"Silicon's band gap shrinks because its nuclei vibrate. Heavy nuclei vibrate less than light ones, and heating makes all of them vibrate more. So the gap difference between heavy and light silicon must grow as the crystals are heated."

The figure tests this claim with a model of silicon: springs that obey Hooke's law, a fixed volume, and two groups of vibrations with round-number strengths. $E_g$ is the gap at temperature $T$, and $E_s$ is the gap if every nucleus stood still.

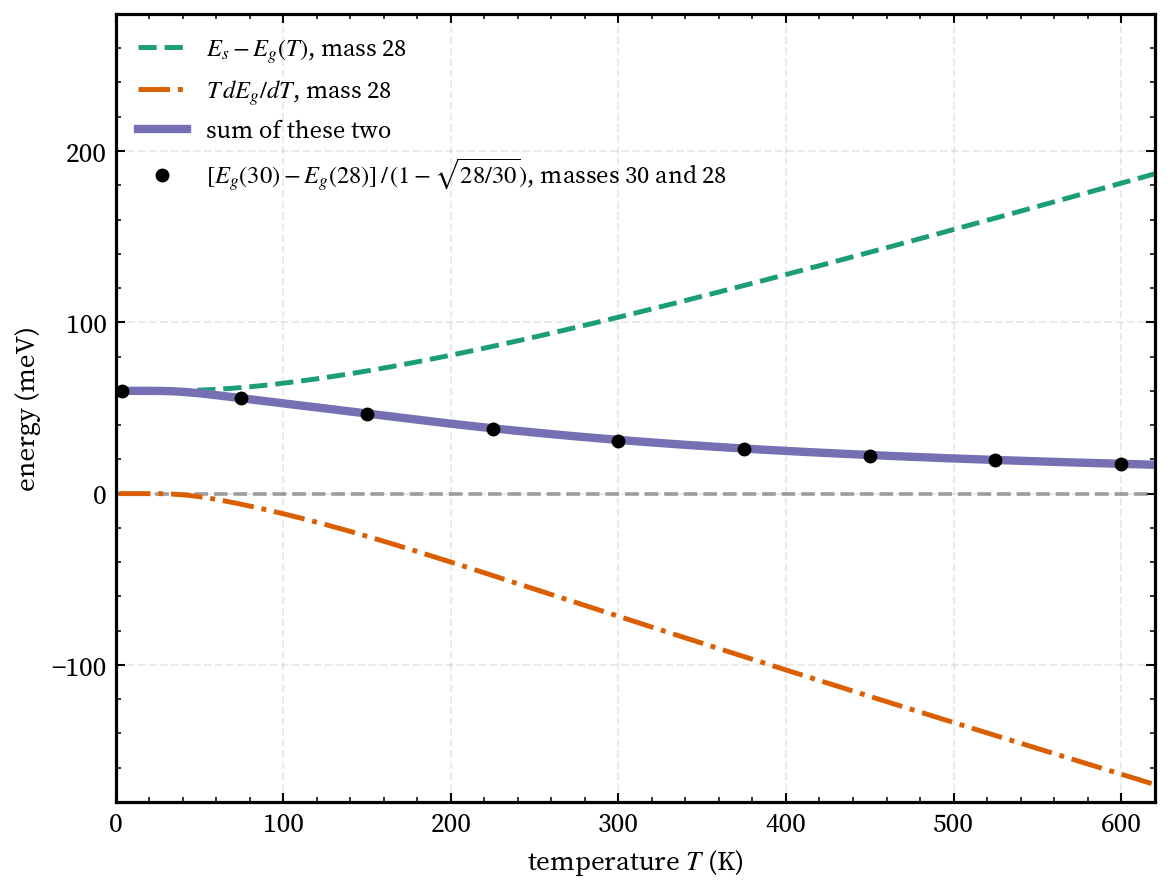

The green dashed curve supports part of the claim: between the cold end and 600 K, the lowering of the gap by vibration roughly triples. Now follow the black points, which are proportional to the gap difference between crystals of mass 30 and mass 28. Compare the first with the last. The difference has shrunk to less than a third.

The reason is that mass matters most in the cold. There, only the quantum zero-point motion remains, and it is smaller for heavier nuclei. In a hot crystal, the mean square displacement is set almost entirely by temperature and spring stiffness, and both isotopes have the same springs.

The other curves turn this into arithmetic. Going from mass 28 to mass 30 lowers every vibration frequency, and so every energy quantum, by the fraction $1-\sqrt{28/30}\approx 0.034$. This has two effects:

- The lowering of the gap scales down by 3.4%, which opens the gap by 3.4% of the green curve.
- Smaller quanta are easier to excite, as if the crystal had been warmed by about 3.4%. This closes the gap again, by 3.4% of the size of the orange curve.

At 300 K, the green curve reads about 103 meV and the orange about −72 meV. Their sum is 31 meV, and there the purple curve meets a black point. The actual gap difference is $0.034\times 31\approx 1$ meV.

So two different experiments are linked. One compares two isotopes at the same temperature; the other heats a single crystal and follows its gap. No experiment can hold the nuclei still to measure $E_s$, but $E_s$ is a constant, so it only moves the purple curve up or down. The curve's *fall* from its cold value can be found from the heated crystal alone, and it predicts how the isotope difference fades.

The missing height comes from the isotopes. At the far left the orange curve is zero, so the first black point gives $E_s-E_g$ directly: read it off, and you have the amount by which the gap is lowered even near absolute zero.